# The density trick of the atomic cluster expansion

## 1. Definitions and statement

**Environment.** A central atom sits at the origin. Its $Z$ neighbours, all of one species, sit at $\mathbf r_1,\dots,\mathbf r_Z$ inside a cutoff radius $r_c$. Two functions of the environment count as equal when they agree for every finite $Z$ and all positions.

**One-particle basis.** The functions $\phi_v(\mathbf r)$ are real or complex and vanish for $r\ge r_c$. The space of their finite linear combinations is $V$. The basis is *closed under products* if every pointwise product is a finite sum

$$\phi_v\,\phi_w=\sum_\lambda c_{vw}^{\lambda}\,\phi_\lambda . \tag{1}$$

**Density projections.** The neighbour density is $\rho(\mathbf r)=\sum_j\delta(\mathbf r-\mathbf r_j)$. Its projection on a function $f$, taken without complex conjugation, is

$$A[f]=\int\rho f\,d^3r=\sum_{j=1}^{Z}f(\mathbf r_j),\qquad A_v=A[\phi_v]. \tag{2}$$

**Cluster sums.** A true cluster sum of order $\nu$ runs over ordered tuples of distinct neighbours:

$$D[f_1,\dots,f_\nu]=\sum_{\substack{j_1,\dots,j_\nu\\ \text{distinct}}}\ \prod_{a=1}^{\nu}f_a(\mathbf r_{j_a}). \tag{3}$$

Each term involves $\nu$ neighbours and the central atom, so the body order is $\nu+1$. Each of the $\binom Z\nu$ sets of neighbours occurs in $\nu!$ orders. $D$ is linear in each argument and symmetric under their exchange. Also $D[f]=A[f]$, and $D=0$ for $\nu>Z$.

**Site energy.** Take an expansion that ends at body order $\nu+1$,

$$\varepsilon=\varepsilon_0+\sum_{m=1}^{\nu}\ \sum_{j_1<\dots<j_m}U_m(\mathbf r_{j_1},\dots,\mathbf r_{j_m}).$$

Let each $U_m$ be symmetric and a finite combination of products $\phi_{v_1}\cdots\phi_{v_m}$, one factor per argument, with coefficients $b_{v_1\dots v_m}$. By symmetry the sum over increasing indices is $1/m!$ times the sum over distinct ones:

$$\varepsilon=\varepsilon_0+\sum_{m=1}^{\nu}\frac1{m!}\sum_{v_1,\dots,v_m}b_{v_1\dots v_m}\,D[\phi_{v_1},\dots,\phi_{v_m}]. \tag{4}$$

**Two spaces.** With all $f_a\in V$ and all $m\le\nu$:

- $\mathcal C_\nu$ is spanned by the constant and the cluster sums $D[f_1,\dots,f_m]$. It contains the energy (4).
- $\mathcal P_\nu$ is spanned by the constant and the products $A[f_1]\cdots A[f_m]$.

**Set partitions.** Call $1,\dots,\nu$ the slots and write $[\nu]$ for their set. A partition $\pi=\{B_1,\dots,B_k\}$ of $[\nu]$ is an unordered collection of disjoint, non-empty blocks that cover it. A block $B$ has $|B|$ slots. Define

$$f_B=\prod_{a\in B}f_a,\qquad D_\pi=D[f_{B_1},\dots,f_{B_k}].$$

**Result.** For any functions $f_1,\dots,f_\nu$,

$$\prod_{a=1}^{\nu}A[f_a]=\sum_\pi D_\pi , \tag{5}$$

$$D[f_1,\dots,f_\nu]=\sum_\pi\mu(\pi)\prod_{B\in\pi}A[f_B], \tag{6}$$

where both sums run over all partitions of $[\nu]$ and

$$\mu(\pi)=\prod_{B\in\pi}(-1)^{|B|-1}\,(|B|-1)!\,. \tag{7}$$

If the basis is closed under products, then

$$\mathcal P_\nu=\mathcal C_\nu . \tag{8}$$

A fixed element of this space can then be evaluated with a number of operations linear in $Z$, in place of a visit to each of $\binom Z\nu$ clusters.

## 2. First route: sorting index tuples

### Order two

Multiply two projections and split the double sum into its off-diagonal and diagonal parts:

$$A_vA_w=\sum_{j\ne k}\phi_v(\mathbf r_j)\phi_w(\mathbf r_k)+\sum_j\phi_v(\mathbf r_j)\phi_w(\mathbf r_j).$$

The first part is the three-body sum $D[\phi_v,\phi_w]$. The second, the self-interaction, is the two-body sum $A[\phi_v\phi_w]$. With closure (1),

$$D[\phi_v,\phi_w]=A_vA_w-\sum_\lambda c_{vw}^{\lambda}A_\lambda .$$

The right side contains single sums over neighbours and no double sum.

### Any order

Expand the product into $Z^\nu$ terms:

$$\prod_{a=1}^{\nu}A[f_a]=\sum_{j_1=1}^{Z}\cdots\sum_{j_\nu=1}^{Z}\ \prod_{a=1}^{\nu}f_a(\mathbf r_{j_a}).$$

1. Assign a pattern to each tuple $(j_1,\dots,j_\nu)$: slots $a$ and $b$ share a block precisely when $j_a=j_b$. Equality is an equivalence relation, so each tuple has one pattern, and that pattern is a partition of $[\nu]$.
2. Fix a pattern $\pi$ and number its blocks $B_1,\dots,B_k$. A tuple with this pattern gives one neighbour $i_l$ to each block $B_l$, and different neighbours to different blocks. Such tuples correspond one to one to ordered lists $(i_1,\dots,i_k)$ of distinct neighbours.
3. The factors in block $B_l$ are evaluated at the same point and merge into $f_{B_l}(\mathbf r_{i_l})$.
4. The sum of $\prod_l f_{B_l}(\mathbf r_{i_l})$ over these lists is $D_\pi$ by definition (3). The numbering of the blocks drops out because $D$ is symmetric.

Adding all patterns counts every tuple once, which proves (5). A partition with $k$ blocks contributes at body order $k+1$. At order three,

$$\begin{aligned}A[f_1]A[f_2]A[f_3]={}&D[f_1,f_2,f_3]+D[f_1f_2,f_3]+D[f_1f_3,f_2]\\&+D[f_2f_3,f_1]+D[f_1f_2f_3].\end{aligned}$$

### Inversion by a determinant

For a given tuple form the $\nu\times\nu$ matrix $M_{ab}=\delta_{j_aj_b}$. If all indices differ, $M$ is the unit matrix and $\det M=1$. If two indices agree, two rows agree and $\det M=0$. So $\det M$ is the indicator of distinctness, and the Leibniz formula expands it over permutations $\sigma$ of the slots:

$$\det M=\sum_\sigma\operatorname{sgn}\sigma\prod_{a=1}^{\nu}\delta_{j_aj_{\sigma(a)}}.$$

Insert this in (3) and let the indices run freely:

$$D[f_1,\dots,f_\nu]=\sum_\sigma\operatorname{sgn}\sigma\sum_{j_1,\dots,j_\nu}\ \prod_{a=1}^{\nu}\delta_{j_aj_{\sigma(a)}}\,f_a(\mathbf r_{j_a}).$$

1. The deltas force the index to be constant along each cycle of $\sigma$. They put no condition between different cycles.
2. The inner sum therefore factorises. A cycle on the set of slots $B$ gives $\sum_jf_B(\mathbf r_j)=A[f_B]$.
3. The cycles of $\sigma$, read as sets, form a partition $\pi$. A cycle of length $|B|$ is a product of $|B|-1$ transpositions, so $\operatorname{sgn}\sigma=\prod_{B\in\pi}(-1)^{|B|-1}$.
4. A block can be arranged into a cycle in $(|B|-1)!$ ways: fix one slot and order the rest. Hence $\prod_{B\in\pi}(|B|-1)!$ permutations share the partition $\pi$.

Collecting the permutations by partition gives (6) with the weight (7). At order three,

$$\begin{aligned}D[f_1,f_2,f_3]={}&A[f_1]A[f_2]A[f_3]-A[f_1f_2]A[f_3]-A[f_1f_3]A[f_2]\\&-A[f_2f_3]A[f_1]+2!\,A[f_1f_2f_3].\end{aligned}$$

### Equal spans by induction

Assume closure. Repeated use of (1) puts every $f_B$ in $V$. Each term on the right of (5) is then a cluster sum of order at most $\nu$ with arguments in $V$. The same holds for shorter products, so $\mathcal P_\nu\subseteq\mathcal C_\nu$.

For the converse, start from $\mathcal C_1=\mathcal P_1$, which holds because $D[f]=A[f]$. Suppose $\mathcal C_{\nu-1}=\mathcal P_{\nu-1}$. In (5) the partition into $\nu$ single slots gives $D[f_1,\dots,f_\nu]$ with coefficient 1, and every other partition has fewer blocks:

$$D[f_1,\dots,f_\nu]=\prod_{a=1}^{\nu}A[f_a]-\sum_{\pi\text{ with }k<\nu}D_\pi .$$

The product lies in $\mathcal P_\nu$. The subtracted sum lies in $\mathcal C_{\nu-1}=\mathcal P_{\nu-1}$. Hence $\mathcal C_\nu\subseteq\mathcal P_\nu$, and (8) follows.

### Cost of the polynomial

By (8) the energy (4) is a polynomial of degree at most $\nu$ in finitely many projections $A_v$. Let it contain $K$ projections and $N$ monomials. Neither number depends on $Z$, since the coefficients in (1) and (7) do not.

- Forming the projections takes $KZ$ evaluations of basis functions and at most as many additions.
- Forming the polynomial takes at most $\nu N$ multiplications and $N$ additions.

The total is linear in $Z$. Direct enumeration in (3) visits $\binom Z\nu$ clusters, a polynomial in $Z$ with leading term $Z^\nu/\nu!$.

## 3. Second route: a generating function

### The algebra

Introduce commuting variables $t_1,\dots,t_\nu$ with $t_a^2=0$. For a set of slots $S$ write $t_S=\prod_{a\in S}t_a$, with $t_\emptyset=1$. Then $t_St_T=t_{S\cup T}$ for disjoint sets, and $t_St_T=0$ for overlapping ones. Every element has a unique expansion $X=\sum_SX_St_S$. Call $X_{[\nu]}$ its top coefficient.

If $X$ has no constant term, $X^{\nu+1}=0$. The series for $e^X$ and $\log(1+X)$ then terminate. For such elements the identities of formal power series apply:

$$e^{X+Y}=e^Xe^Y,\qquad e^{\log(1+X)}=1+X.$$

**Powers of a linear form.** Let $L=\sum_at_ay_a$ with numbers $y_a$. A non-zero term of $L^m$ uses $m$ different variables, and each set of $m$ variables arises in $m!$ orders:

$$L^m=m!\sum_{|S|=m}t_S\prod_{a\in S}y_a . \tag{9}$$

**Exponentials.** Let $X=\sum_{B\ne\emptyset}X_Bt_B$. Since $t_B^2=0$, each term exponentiates to $1+X_Bt_B$, so $e^X=\prod_B(1+X_Bt_B)$. A selection of factors yields $t_{[\nu]}$ precisely when its sets are disjoint and cover $[\nu]$. Therefore

$$\big(e^X\big)_{[\nu]}=\sum_\pi\prod_{B\in\pi}X_B . \tag{10}$$

### Cluster sums from a logarithm

Give each neighbour a linear form, and multiply one factor per neighbour:

$$L_j=\sum_{a=1}^{\nu}t_af_a(\mathbf r_j),\qquad G=\prod_{j=1}^{Z}(1+L_j).$$

Each factor is of first degree in the variables, so it supplies at most one $t_a$ to a term of the expansion. The variables in $t_S$ thus come from distinct neighbours. The coefficient $G_S$ is the cluster sum of the functions $f_a$ with $a\in S$, and

$$G_{[\nu]}=D[f_1,\dots,f_\nu].$$

The logarithm turns the product over neighbours into a sum. For one factor, (9) gives

$$\log(1+L_j)=\sum_{m=1}^{\nu}\frac{(-1)^{m-1}}{m}L_j^m=\sum_{B\ne\emptyset}(-1)^{|B|-1}(|B|-1)!\,f_B(\mathbf r_j)\,t_B ,$$

where $m!/m=(m-1)!$ was used. The sum over $j$ converts each $f_B(\mathbf r_j)$ into a projection:

$$G=\exp\Big(\sum_{B\ne\emptyset}(-1)^{|B|-1}(|B|-1)!\,A[f_B]\,t_B\Big). \tag{11}$$

Take the top coefficient of (11) with the help of (10). The result is (6), with the weight (7).

### Products from an exponential

Now exponentiate the sum of the same linear forms:

$$H=\exp\Big(\sum_{j=1}^{Z}L_j\Big).$$

Group the exponent by slots. It equals $\sum_at_aA[f_a]$, so

$$H=\prod_{a=1}^{\nu}\big(1+t_aA[f_a]\big),\qquad H_{[\nu]}=\prod_{a=1}^{\nu}A[f_a].$$

Group it instead by neighbours. The factor $m!$ in (9) cancels the $1/m!$ of the exponential series, so

$$H=\prod_{j=1}^{Z}e^{L_j}=\prod_{j=1}^{Z}\Big(1+\sum_{B\ne\emptyset}f_B(\mathbf r_j)\,t_B\Big).$$

Each neighbour supplies either 1 or a single set $B$. A term proportional to $t_{[\nu]}$ needs sets that form a partition $\pi$, each supplied by a different neighbour. For fixed $\pi$ the sum over the supplying neighbours is $D_\pi$. Thus $H_{[\nu]}=\sum_\pi D_\pi$, and equating the two forms of the top coefficient gives (5).

### Equal spans from the two expansions

Assume closure and take all $f_a\in V$, so that all $f_B\in V$.

The exponent in (11) is linear in projections of functions in $V$ and has no constant term. Its powers beyond the $\nu$-th vanish. Every coefficient of $G$ is therefore a polynomial of degree at most $\nu$ in such projections. These coefficients, for all choices of the $f_a$, span $\mathcal C_\nu$. Hence $\mathcal C_\nu\subseteq\mathcal P_\nu$.

The coefficients of $H$ grouped by slots span $\mathcal P_\nu$ in the same sense. Grouped by neighbours, each is a sum of cluster sums with at most $\nu$ arguments, all in $V$. Hence $\mathcal P_\nu\subseteq\mathcal C_\nu$, which completes (8).

### Cost of the generating function

The environment enters (11) through the $2^\nu-1$ projections $A[f_B]$, each a sum of $Z$ terms. The exponentiation takes a number of operations set by $\nu$. One cluster sum therefore costs $(2^\nu-1)Z$ summed terms plus work independent of $Z$. The energy (4) is a fixed finite combination of cluster sums, so its cost is linear in $Z$.

The product form gives a second linear algorithm. Let $G^{(j)}$ be the product of the first $j$ factors, with $G^{(0)}=1$. Multiplication by $1+L_j$ reads

$$G^{(j)}_S=G^{(j-1)}_S+\sum_{a\in S}f_a(\mathbf r_j)\,G^{(j-1)}_{S\setminus\{a\}} . \tag{12}$$

One step takes $\sum_m m\binom\nu m=\nu\,2^{\nu-1}$ multiplications, and $Z$ steps give $G_{[\nu]}$.

## 4. Order four in fcc copper

### The fifteen partitions

| Block sizes | Partitions | $\mu(\pi)$ | Body order of $D_\pi$ |
|---|---|---|---|
| 1, 1, 1, 1 | 1 | $+1$ | 5 |
| 2, 1, 1 | 6 | $-1$ | 4 |
| 2, 2 | 3 | $+1$ | 3 |
| 3, 1 | 4 | $+2$ | 3 |
| 4 | 1 | $-6$ | 2 |

Set all four functions equal to $f$ and write $p_m=A[f^m]$. Equations (5) and (6) become

$$p_1^4=D[f,f,f,f]+6D[f^2,f,f]+3D[f^2,f^2]+4D[f^3,f]+D[f^4], \tag{13}$$

$$D[f,f,f,f]=p_1^4-6p_1^2p_2+3p_2^2+8p_1p_3-6p_4 . \tag{14}$$

The other terms of (13) follow from (6) at lower order:

$$D[f^2,f,f]=p_1^2p_2-2p_1p_3-p_2^2+2p_4,$$

$$D[f^2,f^2]=p_2^2-p_4,\qquad D[f^3,f]=p_1p_3-p_4,\qquad D[f^4]=p_4 .$$

For $f=1$ inside the cutoff, every $p_m$ equals $Z$. Then (14) gives $Z^4-6Z^3+11Z^2-6Z=Z(Z-1)(Z-2)(Z-3)$, the number of distinct ordered quadruples.

### Neighbour shells and term counts

Model the interior of a copper line as an ideal, static fcc lattice with cubic lattice constant $a_0$. The sites are $(a_0/2)(n_1,n_2,n_3)$, with integers of even sum. Shell $s$ has $n_1^2+n_2^2+n_3^2=2s$ and radius $a_0\sqrt{s/2}$. In the table $Z$ counts all sites out to the given shell.

| Shell | Typical site | Sites | $Z$ | Clusters $\binom Z4$ | Terms $15Z$ |
|---|---|---|---|---|---|
| 1 | (1, 1, 0) | 12 | 12 | 495 | 180 |
| 2 | (2, 0, 0) | 6 | 18 | 3060 | 270 |
| 3 | (2, 1, 1) | 24 | 42 | 111930 | 630 |
| 4 | (2, 2, 0) | 12 | 54 | 316251 | 810 |
| 5 | (3, 1, 0) | 24 | 78 | 1.43 × 10⁶ | 1170 |

Take an assumed cutoff of 1.5 $a_0$. It lies between shells 4 and 5 and encloses 54 neighbours. For four different functions:

- The direct sum (3) has 7.59 × 10⁶ terms, 24 for each cluster.
- The product of four projections needs 216 summed terms.
- The true cluster sum from (6) needs 810 summed terms, followed by 15 products. The direct sum has 9370 times as many summed terms.
- The recurrence (12) needs 1728 multiplications.

The plot below shows these four counts against the number of neighbours $Z$ at fixed order $\nu=4$, on logarithmic axes. The direct sum has $Z(Z-1)(Z-2)(Z-3)$ terms and approaches slope 4, while the other three counts are lines of slope 1. The ratio of the direct count to that of (6) grows from 66 for the 12 neighbours of the first shell to 9370 for the 54 inside the assumed cutoff.

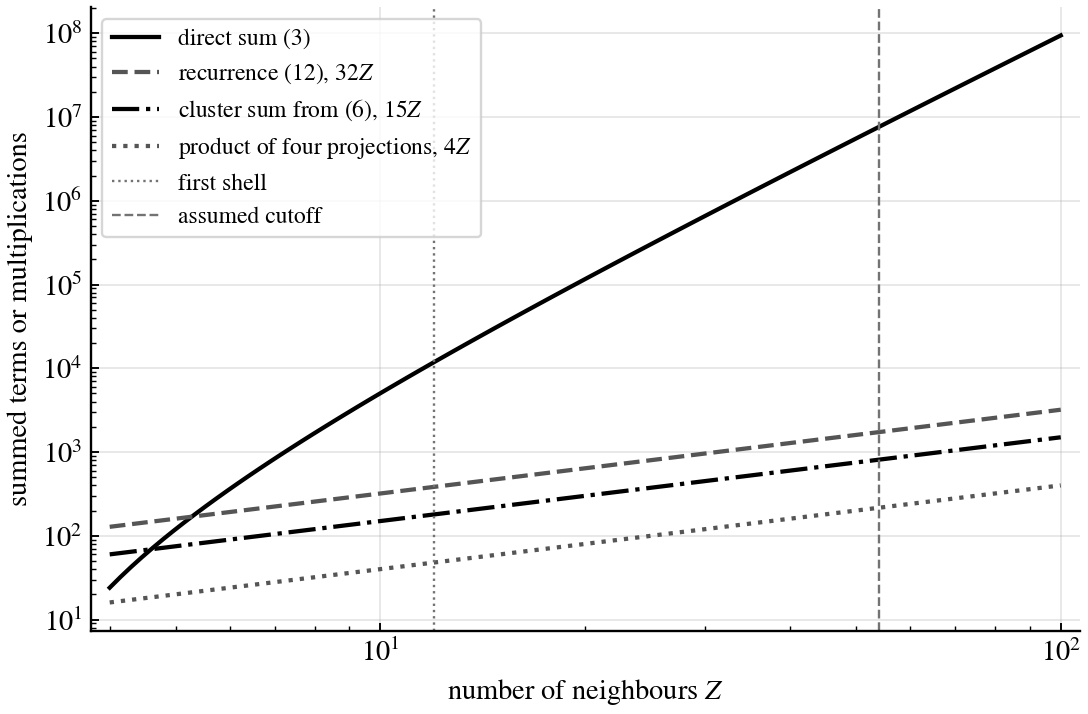

### A closed basis

Write $\mathbf r/r_c=(\xi,\eta,\zeta)$. Take the assumed envelope $g=(1-r^2/r_c^2)^2$ for $r<r_c$, and $g=0$ outside. Define the model basis and its degrees by

$$\phi_{lmn}=g\,\xi^l\eta^m\zeta^n,\qquad d_{lmn}=4+l+m+n, \tag{15}$$

with non-negative integers $l,m,n$. A product of two members is $g^2$ times a monomial. Inside the cutoff one factor $g$ is a polynomial of degree 4 in $\xi,\eta,\zeta$ and can be expanded. The product is then $g$ times a polynomial. So (1) holds, and every $\phi_\lambda$ in it has $d_\lambda\le d_v+d_w$.

### Body orders inside a product

The following values belong to the model basis (15). They depend on $r_c/a_0$ and need no value of $a_0$.

For $f=g$, the values $g_s$ on the four shells are 0.605, 0.309, 0.111 and 0.0123. The sums $p_1$ to $p_4$ are 11.926, 5.2611, 2.8659 and 1.6651.

For $f=g\xi$, inversion symmetry of the lattice gives $p_1=p_3=0$. The sums $p_2$ and $p_4$ are 0.47635 and 0.017083.

The terms of (13) are:

| Body order | Term | $f=g$ | $f=g\xi$ |
|---|---|---|---|
| 5 | $D[f,f,f,f]$ | 16085.6 | 0.5782 |
| 4 | $6D[f^2,f,f]$ | 3933.4 | -1.1565 |
| 3 | $3D[f^2,f^2]+4D[f^3,f]$ | 208.1 | 0.5612 |
| 2 | $D[f^4]$ | 1.7 | 0.0171 |
| Sum | $p_1^4$ | 20228.7 | 0 |

For $f=g$, tuples with a repeated neighbour supply 20.5 % of the product. For $f=g\xi$, the product vanishes while the five-body sum does not. Equation (8) thus equates spaces, and the individual products differ from the cluster sums with the same arguments.

The five-body entries can be obtained without projections. With an ordinary variable $t$, the coefficient of $t^4$ in $\prod_j[1+tf(\mathbf r_j)]$ is the sum over unordered quadruples, that is $D[f,f,f,f]/4!$. This gives 16085.6 for $g$ and 0.5782 for $g\xi$, in agreement with (14).

## 5. What each route assumes

### Both routes

- The number of neighbours is finite, and every projection runs over the same neighbours.
- Each factor depends on the position of one neighbour. This lets the free sums factorise in the determinant expansion and gives one factor per neighbour in the product $G$.
- The function values commute, so factors can be regrouped by block.
- The order $\nu$ and the expansion (4) stay fixed as $Z$ varies. One evaluation of a basis function has a cost independent of $Z$.

Neither route uses orthogonality, completeness or smoothness of the basis, or any symmetry of the environment.

### The first route

It uses the classification of tuples by equal indices, the Leibniz formula and the cycle decomposition of permutations. Its proofs of (5), (6) and (8) contain no division, so they hold for function values in any commutative ring. The factor $(|B|-1)!$ counts cyclic orders. The equality of spans rests on (5) and on the coefficient 1 of the finest partition, without use of the weights (7).

### The second route

It uses the formal identities of the exponential and the logarithm. Their coefficients require division by the integers up to $\nu$, which real or complex values allow. No condition of convergence or of small $f_a$ enters, because $t_a^2=0$ ends each series. The factor $(|B|-1)!$ is the $|B|!$ of (9) divided by the $|B|$ of the logarithmic series. The equality of spans uses the expansions of both $G$ and $H$.

### Closure

Identities (5) and (6) hold without closure. So does the linear cost of a cluster sum, since each $A[f_B]$ can be summed directly. Both routes need closure at one step: placing $f_B$ in $V$ to obtain (8).

**Without closure (8) can fail.** Let $V$ consist of the multiples of one function $\phi$ that takes at least three values inside the cutoff. Suppose that

$$D[\phi,\phi]=b_0+b_1A[\phi]+b_2A[\phi]^2 .$$

For $Z=1$ the left side is zero, so the quadratic has three roots and $b_0=b_1=b_2=0$. For $Z=2$ the left side is $2\phi(\mathbf r_1)\phi(\mathbf r_2)$, which is non-zero for some positions. This contradiction shows that $\mathcal C_2\ne\mathcal P_2$.

**A closed continuous basis is infinite.** Let $V$ be closed and of finite dimension, with functions continuous in all space. The powers of any $f\in V$ are then linearly dependent. So $f$ satisfies a polynomial equation and takes finitely many values. Being continuous on a connected domain, it is constant, and the cutoff makes it zero. A non-zero closed space of continuous functions therefore has infinite dimension.

**Truncation by total degree preserves the result.** In the basis (15), keep the products and cluster sums of order at most $\nu$ with $\sum_ad_{v_a}\le d_{\max}$. Finitely many remain. Since $d_\lambda\le d_v+d_w$, merging slots into a block does not raise the total degree. Equations (5) and (6) then express each retained product through retained cluster sums, and conversely. The two truncated spaces are equal for every $\nu$ and $d_{\max}$.